# Appendix A. The March–Dollase preferred-orientation function

## A.1 Conventions and premises

The March–Dollase function is the distribution of the normals of initially random platelets after a uniaxial compression of the powder bed. It is derived here from the geometry of the deformation and then converted into the factor by which the intensity of a powder line differs from that of a random specimen.

The specimen carries a Cartesian frame whose $z$ axis is the axis of compression. A unit vector in this frame has a polar angle $\alpha$, measured from $z$, and an azimuth $\varphi$. The element of solid angle is $d\Omega=\sin\alpha\,d\alpha\,d\varphi$. A subscript 0 marks the state before compression.

The *pole density* $P$ of a chosen crystal direction is defined as follows: the crystallites that have this direction within $d\Omega$ make up the fraction $P\,d\Omega/4\pi$ of the total crystallite volume. A random powder has $P=1$, so that $P$ is measured in multiples of the random density.

Reciprocal-lattice vectors are written $\mathbf G=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*$, without a factor $2\pi$, so that $|\mathbf G|=1/d$ for planes of spacing $d$. A hat denotes a unit vector. The *orientation* of a crystallite is the rotation $g$ that carries vectors from its crystal frame into the specimen frame.

The derivation rests on six premises.

1. **Platelets.** The crystallites belong to one phase, and each is a platelet whose face is parallel to the same lattice plane, with reciprocal-lattice vector $\mathbf H$. The platelet normal in the specimen frame is $\mathbf n=g\hat{\mathbf H}$. The crystallites are numerous enough to be described by a continuous distribution.
2. **Random start.** Before compression the orientations, weighted by crystallite volume, are uniformly distributed over all rotations.
3. **Homogeneous deformation.** The bed undergoes the same linear deformation everywhere. Lengths along $z$ are multiplied by $r>0$, all transverse directions are equivalent, and the volume of the bed is conserved. Compression means $r<1$. Section A.5 removes the condition on the volume.
4. **Passive rotation.** Each platelet keeps its volume and turns as a rigid body, in such a way that its face stays parallel to the material plane of the bed to which it was parallel at the start. The rotation is determined by the initial normal and is independent of how the lattice is turned about that normal.
5. **Kinematic diffraction.** The intensities from different crystallites add, and each reflecting crystallite contributes in proportion to its volume and to the squared modulus of its structure factor. The pole density is treated as constant over the range of directions accepted in the measurement of one line.
6. **Reference specimen.** Intensities are compared with those of a random specimen of the same crystallites, packing density and shape, measured in the same geometry and with the same absorption.

Premises 1–4 determine the texture. Premises 5 and 6 are needed to convert it into intensities.

## A.2 Rotation of a platelet normal

Let a material point of the bed move from $\mathbf x_0$ to $\mathbf x=\mathsf M\mathbf x_0$. By premise 3 the matrix $\mathsf M$ is diagonal, with the stretch $r$ along $z$ and a common stretch $s$ along $x$ and $y$. Conservation of volume requires $\det\mathsf M=s^2r=1$. Hence $s=r^{-1/2}$ and

$$
\mathsf M=\operatorname{diag}\left(r^{-1/2},\,r^{-1/2},\,r\right). \tag{A1}
$$

The number $r$ is called the March parameter.

A material plane with unit normal $\mathbf n_0$ consists of the points for which $\mathbf n_0\cdot\mathbf x_0$ has a fixed value. Substituting $\mathbf x_0=\mathsf M^{-1}\mathbf x$ gives

$$
\mathbf n_0\cdot\mathsf M^{-1}\mathbf x=\left(\mathsf M^{-\mathrm T}\mathbf n_0\right)\cdot\mathbf x=\text{const},
$$

where $\mathsf M^{-\mathrm T}$ is the transpose of the inverse. The deformed points therefore lie in a plane whose normal is parallel to $\mathsf M^{-\mathrm T}\mathbf n_0$. By premise 4 this is the new normal of the platelet. Normalising it, and solving the relation for $\mathbf n_0$, we obtain

$$
\mathbf n=\frac{\mathsf M^{-\mathrm T}\mathbf n_0}{|\mathsf M^{-\mathrm T}\mathbf n_0|},\qquad
\mathbf n_0=\frac{\mathsf M^{\mathrm T}\mathbf n}{|\mathsf M^{\mathrm T}\mathbf n|}. \tag{A2}
$$

The two maps are inverse to each other, so each final direction comes from one initial direction. The second form is the one needed, because the density is to be expressed as a function of the final direction.

For $\mathbf n=(\sin\alpha\cos\varphi,\ \sin\alpha\sin\varphi,\ \cos\alpha)$, Eq. (A1) gives

$$
\mathsf M^{\mathrm T}\mathbf n=\left(r^{-1/2}\sin\alpha\cos\varphi,\ r^{-1/2}\sin\alpha\sin\varphi,\ r\cos\alpha\right).
$$

The squared length of this vector is

$$
D(\alpha)=r^2\cos^2\alpha+\frac{\sin^2\alpha}{r}, \tag{A3}
$$

which is positive for every $\alpha$. The two transverse components are multiplied by the same positive factor, so the azimuth is unchanged, $\varphi_0=\varphi$. The axial and transverse parts of Eq. (A2) read

$$
\cos\alpha_0=\frac{r\cos\alpha}{\sqrt{D}},\qquad
\sin\alpha_0=\frac{r^{-1/2}\sin\alpha}{\sqrt{D}}. \tag{A4}
$$

Dividing the second relation by the first eliminates $D$:

$$
\tan\alpha=r^{3/2}\tan\alpha_0. \tag{A5}
$$

For $r<1$ and $0<\alpha_0<\pi/2$ this gives $\alpha<\alpha_0$. Compression thus turns the normals towards the axis and the platelet faces towards the plane perpendicular to it. Normals that start along the axis or perpendicular to it keep their direction.

## A.3 Pole density of the normals

The platelets whose normals end in the element $d\Omega$ are those whose normals started in the corresponding element $d\Omega_0$. They keep their volumes (premise 4), and the initial pole density is 1 (premise 2). Equating their volume fractions before and after compression gives

$$
P\,\frac{d\Omega}{4\pi}=\frac{d\Omega_0}{4\pi},\qquad\text{that is,}\qquad P=\frac{d\Omega_0}{d\Omega}. \tag{A6}
$$

Put $u=\cos\alpha$ and $u_0=\cos\alpha_0$. Then $d\Omega=|du\,d\varphi|$ and $d\Omega_0=|du_0\,d\varphi_0|$. Since the azimuth is unchanged and $u_0$ does not depend on it, the ratio of the solid angles is $|du_0/du|$. In terms of $u$, Eqs. (A3) and (A4) become

$$
D=\frac1r+\left(r^2-\frac1r\right)u^2,\qquad u_0=r\,u\,D^{-1/2}.
$$

The product rule, with $dD/du=2(r^2-1/r)u$, gives

$$
\frac{du_0}{du}=rD^{-1/2}-r\left(r^2-\frac1r\right)u^2D^{-3/2}
=rD^{-3/2}\left[D-\left(r^2-\frac1r\right)u^2\right].
$$

The square bracket equals $1/r$ and cancels the prefactor $r$. Therefore

$$
\frac{du_0}{du}=D^{-3/2}, \tag{A7}
$$

which is positive. Inserting it in Eq. (A6) yields the **March–Dollase function**

$$
\boxed{\,P(\alpha)=\left(r^2\cos^2\alpha+\frac{\sin^2\alpha}{r}\right)^{-3/2}} \tag{A8}
$$

It is independent of the azimuth, and it satisfies $P(\pi-\alpha)=P(\alpha)$, so the two senses of a platelet normal have the same density. For $r=1$ it reduces to $P=1$.

## A.4 Normalisation, extreme values and width

**Normalisation.** By Eq. (A7), $u_0$ is an antiderivative of $P$ with respect to $u$. At $u=\pm1$ we have $D=r^2$ and hence $u_0=\pm1$. The average of $P$ over the sphere is then

$$
\frac1{4\pi}\int P\,d\Omega=\frac12\int_{-1}^{1}P\,du=\frac{u_0(1)-u_0(-1)}{2}=1 \tag{A9}
$$

for every $r>0$. Equation (A8) therefore needs no further normalising factor.

**Extreme values.** Along the axis and perpendicular to it, Eq. (A8) gives

$$
P(0)=r^{-3},\qquad P(\pi/2)=r^{3/2}. \tag{A10}
$$

To see how $P$ varies between these values, replace $\cos^2\alpha$ by $1-\sin^2\alpha$ in Eq. (A3):

$$
D=\frac{r^3+(1-r^3)\sin^2\alpha}{r}. \tag{A11}
$$

For $r<1$ the coefficient of $\sin^2\alpha$ is positive. As $\alpha$ goes from 0 to $\pi/2$, $D$ increases and $P=D^{-3/2}$ decreases monotonically, so the two values in Eq. (A10) are the maximum and the minimum. For $r>1$ the coefficient is negative and their roles are exchanged.

**Angle of unchanged density.** The density has its random value where $D=1$. By Eq. (A11) this happens at the angle $\alpha_*$ for which $(1-r^3)\sin^2\alpha_*=r(1-r^2)$. For $r\ne1$ the common factor $1-r$ can be cancelled, leaving

$$
\sin^2\alpha_*=\frac{r(1+r)}{1+r+r^2}. \tag{A12}
$$

In a compressed bed, directions closer to the axis than $\alpha_*$ are enriched in normals and the remaining directions are depleted.

**Half-width.** For $r<1$ the density falls to half its maximum where $D^{3/2}=2r^3$, or $D=2^{2/3}r^2$. Equation (A11) then gives the half-width at half maximum $\alpha_{1/2}$:

$$
\sin^2\alpha_{1/2}=\frac{\left(2^{2/3}-1\right)r^3}{1-r^3}. \tag{A13}
$$

This angle exists when the right-hand side does not exceed 1. That condition is equivalent to $r^{9/2}\le1/2$, which by Eq. (A10) says that the minimum of $P$ is at most half its maximum.

**Cumulative fraction.** Let $W(\alpha)$, with $0\le\alpha\le\pi/2$, be the volume fraction of platelets whose normals lie within the angle $\alpha$ of either $+z$ or $-z$. The two polar caps contribute equally, which cancels the factor $1/2$ that appears in Eq. (A9). Using the antiderivative once more,

$$
W(\alpha)=\int_{\cos\alpha}^{1}P\,du=1-\cos\alpha_0=1-\frac{r\cos\alpha}{\sqrt{D(\alpha)}}. \tag{A14}
$$

The median tilt $\alpha_{\mathrm m}$ is defined by $W=1/2$. It corresponds to $\alpha_0=\pi/3$, so Eq. (A5) gives $\tan\alpha_{\mathrm m}=\sqrt3\,r^{3/2}$.

## A.5 Compression with a change of volume

The derivations of Eqs. (A2) and (A6) did not use the form of $\mathsf M$. They hold for any homogeneous deformation with $\det\mathsf M>0$, including one in which the bed becomes denser while the crystallites keep their volumes.

To evaluate Eq. (A6) in this general case, take the narrow cone of vectors whose lengths are at most 1 and whose directions lie within $d\Omega$ around $\mathbf n$. Its volume is $d\Omega/3$. By Eq. (A2), the linear map $\mathsf M^{\mathrm T}$ carries it into a cone around $\mathbf n_0$ with solid angle $d\Omega_0$ and length $|\mathsf M^{\mathrm T}\mathbf n|$. The volume of this image is $|\mathsf M^{\mathrm T}\mathbf n|^3\,d\Omega_0/3$. A linear map multiplies volumes by its determinant, so the same volume also equals $\det\mathsf M\,d\Omega/3$. Equating the two expressions gives

$$
P(\mathbf n)=\frac{\det\mathsf M}{|\mathsf M^{\mathrm T}\mathbf n|^3}. \tag{A15}
$$

For the matrix of Eq. (A1) the numerator is 1 and the denominator is $D^{3/2}$, which reproduces Eq. (A8).

If $\mathsf M$ is multiplied by a positive number, the numerator and the denominator of Eq. (A15) are both multiplied by its cube. An isotropic change of volume therefore leaves the pole density unchanged. Now let the deformation have an axial stretch $s_z$ and a transverse stretch $s_\perp$ that are independent of each other. Its matrix factorises as

$$
\operatorname{diag}(s_\perp,s_\perp,s_z)=\left(s_\perp^2s_z\right)^{1/3}\operatorname{diag}\left(r^{-1/2},r^{-1/2},r\right),\qquad
r=\left(\frac{s_z}{s_\perp}\right)^{2/3}, \tag{A16}
$$

as multiplication of the diagonal entries confirms. The scalar factor drops out, and Eq. (A8) holds with this value of $r$.

In a die with rigid walls the transverse dimensions are fixed, so $s_\perp=1$. If the bed is pressed from the thickness $t_0$ to the thickness $t$, then $s_z=t/t_0$, and Eqs. (A16) and (A10) give

$$
r=\left(\frac{t}{t_0}\right)^{2/3},\qquad P(0)=\left(\frac{t_0}{t}\right)^2,\qquad P(\pi/2)=\frac{t}{t_0}. \tag{A17}
$$

The March parameter is thus the thickness ratio itself for compression at constant volume, and the power $2/3$ of that ratio for compression in a rigid die.

## A.6 Pole density of an arbitrary reflection

Equation (A8) describes the direction $\mathbf H$. A reflection $hkl$ is governed by the pole density of its own vector $\mathbf G$, which makes a fixed angle $\beta$ with $\mathbf H$ in the crystal:

$$
\cos\beta=\hat{\mathbf G}\cdot\hat{\mathbf H}. \tag{A18}
$$

The angle $\beta$ is a property of the lattice, whereas $\alpha$ is the tilt of a particular platelet in the specimen. Connecting the two requires the distribution of complete orientations.

We use the standard factorisation of the uniform (Haar) measure on rotations. For any unit vector $\mathbf e$ fixed in the crystal, an orientation $g$ is specified by the direction $g\mathbf e$ and by an angle $\psi$ of rotation about that direction. The normalised uniform measure is

$$
dg=\frac{d\Omega}{4\pi}\,\frac{d\psi}{2\pi}, \tag{A19}
$$

where $d\Omega$ is the element of solid angle of $g\mathbf e$. The origin of $\psi$ may be chosen freely for each direction.

First choose $\mathbf e=\hat{\mathbf H}$. By premise 2, the crystallites with a given initial normal have a uniform distribution of $\psi$. By premise 4 they all undergo the same rotation, which shifts their values of $\psi$ by a common amount. A uniform distribution on a circle is unchanged by a shift, so $\psi$ is still uniform after compression. The volume fraction of crystallites in $dg$ is consequently $P(\alpha)\,dg$, where $\alpha$ is the polar angle of $g\hat{\mathbf H}$.

Next choose $\mathbf e=\hat{\mathbf G}$ in Eq. (A19), and ask for the fraction of crystallites with $g\hat{\mathbf G}$ within $d\Omega$ of a specimen direction $\mathbf y$. It is found by integrating $P(\alpha)\,dg$ over the angle $\psi$ about $\mathbf y$. The pole density of $\mathbf G$ is therefore the mean of $P(\alpha)$ over this angle.

Let $\mathbf y$ make the angle $\chi$ with the $z$ axis. Because the texture is axially symmetric, we may take $\mathbf y=(\sin\chi,0,\cos\chi)$. The unit vectors $\mathbf e_1=(-\cos\chi,0,\sin\chi)$ and $\mathbf e_2=(0,1,0)$ are perpendicular to $\mathbf y$ and to each other. As $\psi$ varies, the platelet normal moves on a cone of half-angle $\beta$ around $\mathbf y$:

$$
\mathbf n=\cos\beta\;\mathbf y+\sin\beta\,\left(\cos\psi\;\mathbf e_1+\sin\psi\;\mathbf e_2\right).
$$

The $z$ component of this vector is $\cos\alpha$. The pole density of $\mathbf G$ in the direction $\mathbf y$ is thus

$$
Q(\beta,\chi)=\frac1{2\pi}\int_0^{2\pi}P\big(\alpha(\psi)\big)\,d\psi,\qquad
\cos\alpha(\psi)=\cos\beta\cos\chi+\sin\beta\sin\chi\cos\psi. \tag{A20}
$$

Since $Q$ comes from integrating a normalised distribution over one of its variables, its average over all directions $\mathbf y$ is 1. Replacing $\beta$ by $\pi-\beta$ and $\psi$ by $\pi-\psi$ reverses the sign of $\cos\alpha$ and leaves $P$ unchanged, so $Q(\pi-\beta,\chi)=Q(\beta,\chi)$.

If either $\beta$ or $\chi$ is zero, the term in $\cos\psi$ vanishes and the integrand is constant:

$$
Q(0,\chi)=P(\chi),\qquad Q(\beta,0)=P(\beta). \tag{A21}
$$

The first relation recovers the pole density of the normals. The second says that a crystallite with $\mathbf G$ along the specimen axis has its normal tilted from that axis by $\alpha=\beta$, whatever its rotation about $\mathbf G$.

## A.7 Correction of a powder line

A powder line collects the $m$ reflections $\mathbf G_1,\dots,\mathbf G_m$ that are equivalent under the Laue group; $m$ is the multiplicity. They have a common spacing $d$ and hence a common Bragg angle $\theta$, given by $\lambda=2d\sin\theta$ for the wavelength $\lambda$. We take them to have a common $|F|^2$, where $F$ is the structure factor, which means that Friedel's law is assumed if the crystal has no centre of symmetry.

Let $\mathbf y$ now be the direction of the scattering vector, the difference between the diffracted and incident wave vectors. A crystallite contributes through the reflection $j$ when $g\mathbf G_j$ lies along $\mathbf y$, within the accepted range. The volume of such crystallites is proportional to $Q(\beta_j,\chi)$, where $\beta_j$ is the angle between $\mathbf G_j$ and $\mathbf H$. By premise 5 the integrated intensity is

$$
I=C\,|F|^2\sum_{j=1}^{m}Q(\beta_j,\chi).
$$

The coefficient $C$ contains the incident flux, the irradiated volume and the Lorentz, polarisation and absorption factors. By premise 6 it is the same for the reference specimen, in which each $Q$ equals 1 and the intensity is $I^{\mathrm{rand}}=C\,m\,|F|^2$. The correction factor is the ratio

$$
K_{hkl}(\chi)=\frac{I}{I^{\mathrm{rand}}}=\frac1m\sum_{j=1}^{m}Q(\beta_j,\chi). \tag{A22}
$$

**Scattering vector along the axis.** Consider symmetric reflection from a flat specimen whose surface is normal to $z$. The incident and diffracted beams make equal angles with the surface, so $\chi=0$ for every line. Equations (A21) and (A22) then give the **March–Dollase line correction**

$$
\boxed{\,K_{hkl}(0)=\frac1m\sum_{j=1}^{m}\left(r^2\cos^2\beta_j+\frac{\sin^2\beta_j}{r}\right)^{-3/2}} \tag{A23}
$$

The correction is the mean of $P$ over all equivalent reflections, each taken at its angle to the platelet normal. This form holds under premises 1–6 with the scattering vector along the axis of compression. For any other direction of the scattering vector, Eq. (A22) is evaluated with the cone average of Eq. (A20).

The terms of the mean differ when symmetry operations change the angle to $\mathbf H$. For a cubic crystal with $(001)$ platelets, the line $h00$ has two members with $\cos^2\beta_j=1$ and four with $\cos^2\beta_j=0$, while the eight members of $hhh$ all have $\cos^2\beta_j=1/3$. Hence

$$
K_{h00}(0)=\frac{r^{-3}+2r^{3/2}}{3},\qquad K_{hhh}(0)=\left(\frac{r^2+2/r}{3}\right)^{-3/2}.
$$

If instead every operation of the Laue group carries $\mathbf H$ into $\pm\mathbf H$, all members of a line have the same $\cos^2\beta_j$. The mean then reduces to a single term, $K_{hkl}(\chi)=Q(\beta,\chi)$, and in particular $K_{hkl}(0)=P(\beta)$.

**Scattering vector perpendicular to the axis.** For $\chi=\pi/2$, Eq. (A20) has $\cos\alpha=\sin\beta\cos\psi$. A reflection with $\beta=0$ has $Q=r^{3/2}$ by Eqs. (A21) and (A10). For $\beta=\pi/2$, put $\mu=1-r^3$, so that $D=(1-\mu\cos^2\psi)/r$. The four quadrants of $\psi$ contribute equally, and the substitution $\psi\to\pi/2-\psi$ gives

$$
Q(\pi/2,\pi/2)=\frac2\pi\,r^{3/2}\int_0^{\pi/2}\frac{d\psi}{\Delta^3},\qquad \Delta=\sqrt{1-\mu\sin^2\psi}.
$$

Differentiation verifies the identity

$$
\frac{d}{d\psi}\,\frac{\mu\sin\psi\cos\psi}{\Delta}=\Delta-\frac{1-\mu}{\Delta^3}.
$$

The differentiated function vanishes at both limits. The integral of $\Delta^{-3}$ is therefore $E(\mu)/(1-\mu)$, where $E(\mu)=\int_0^{\pi/2}\Delta\,d\psi$ is the complete elliptic integral of the second kind with parameter $\mu$. Since $1-\mu=r^3$,

$$
Q(\pi/2,\pi/2)=\frac2\pi\,r^{-3/2}E\!\left(1-r^3\right). \tag{A24}
$$

**The parameter from two lines.** Take two lines measured at $\chi=0$, each described by a single angle, $\beta_{\mathrm A}$ and $\beta_{\mathrm B}$. Let $\rho$ be their intensity ratio divided by the same ratio for the random specimen. Then $\rho=P(\beta_{\mathrm A})/P(\beta_{\mathrm B})$, or $\rho^{2/3}D(\beta_{\mathrm A})=D(\beta_{\mathrm B})$. After multiplication by $r$ this equation is linear in $r^3$, and for $\cos^2\beta_{\mathrm A}\ne\cos^2\beta_{\mathrm B}$ its solution is

$$
r^3=\frac{\sin^2\beta_{\mathrm B}-\rho^{2/3}\sin^2\beta_{\mathrm A}}{\rho^{2/3}\cos^2\beta_{\mathrm A}-\cos^2\beta_{\mathrm B}}. \tag{A25}
$$

For $\beta_{\mathrm A}=0$ and $\beta_{\mathrm B}=\pi/2$ it simplifies to $r=\rho^{-2/9}$.

## A.8 Illustration: the 002 line of pressed graphite powder

A bed of graphite powder is pressed in a rigid die from a thickness of 5 mm to 2 mm and examined with X-rays of wavelength 1.54 Å. We assume that the crystallites are platelets parallel to $(001)$ and that the bed obeys premises 1–6, with the change of volume treated as in Section A.5. The texture and the correction factors below are results of this model.

The compiled lattice constants are $a$ = 2.461 Å (300 K; Wikipedia) and $c$ = 6.7076 Å (297 K; Lebedeva 2016). The space group is No. 194 (as listed by Ouyang 2019), which is hexagonal with Laue class $6/mmm$. In a hexagonal lattice $\mathbf c^*$ has length $1/c$ and is perpendicular to $\mathbf a^*$ and $\mathbf b^*$. With $\mathbf H$ along $\mathbf c^*$, the spacing and the angle of Eq. (A18) are

$$
\frac1{d^2}=\frac{4\left(h^2+hk+k^2\right)}{3a^2}+\frac{l^2}{c^2},\qquad \cos\beta=\frac{l\,d}{c}. \tag{A26}
$$

Every operation of $6/mmm$ carries $\mathbf c^*$ into $\pm\mathbf c^*$, so the mean over equivalent reflections reduces to one term for each line.

Equation (A17) gives $r$ = 0.543. The 002 line consists of the two reflections $002$ and $00\bar2$, with $\beta=0$ and $\beta=\pi$. Its correction in symmetric reflection is therefore $K_{002}(0)=r^{-3}$, which equals **6.25**.

By Eq. (A21), tilting the axis away from the scattering vector makes the 002 correction follow $P(\chi)$. It falls to half its maximum at a tilt of 19.5°, from Eq. (A13), and passes through 1 at 42.5°, from Eq. (A12). Equation (A14) places 25.2 % of the crystallite volume within the half-width, compared with 5.8 % within the same angle before pressing. The median tilt of the normals is 34.7°.

The table lists the corrections for 002 and six other lines. The column $K(0)$ follows from Eq. (A23). The column $K(\pi/2)$ follows from Eq. (A20), which takes the closed form of Eq. (A24) for 100 and 110.

| $hkl$ | $d$ (Å) | $2\theta$ (°) | $\beta$ (°) | $K(0)$ | $K(\pi/2)$ |
|---|---|---|---|---|---|
| 002 | 3.354 | 26.5 | 0 | 6.25 | 0.400 |
| 100 | 2.131 | 42.4 | 90.0 | 0.400 | 1.83 |
| 101 | 2.031 | 44.6 | 72.4 | 0.451 | 1.29 |
| 102 | 1.799 | 50.7 | 57.6 | 0.606 | 0.824 |
| 103 | 1.543 | 59.9 | 46.4 | 0.860 | 0.628 |
| 104 | 1.318 | 71.5 | 38.2 | 1.20 | 0.539 |
| 110 | 1.230 | 77.5 | 90.0 | 0.400 | 1.83 |

In symmetric reflection the lines 002 and 104, which have $\beta<\alpha_*$, are strengthened, and the other five are weakened. With the scattering vector perpendicular to the axis, 002 is weakened and 100 and 110 are strengthened.

The 002 correction falls steeply as the scattering vector leaves the axis, from 6.25 at $\chi=0$ through the random value 1 at $\chi=\alpha_*$ to 0.400 at $\chi=\pi/2$. The figure compares it with the corrections $K_{hkl}(\chi)$ of other lines, all calculated from Eq. (A20) for $r$ = 0.543. The common curve of 100 and 110 rises from 0.400 to 1.83, while 104 and 102, whose vectors are oblique to the platelet normal, have their maxima at intermediate angles.

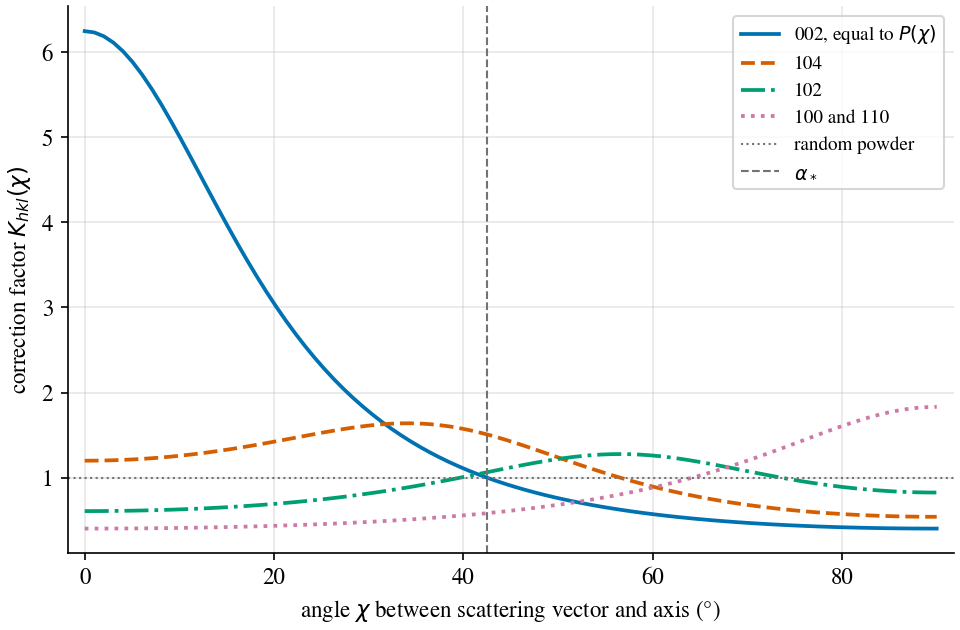

The intensity ratio of 002 to 100 in symmetric reflection is $\rho$ = 15.6 times its value for a random powder, and $r=\rho^{-2/9}$ returns the March parameter 0.543. The integrated 002 intensity of the model specimen in this geometry must be divided by 6.25 to give that of the random powder.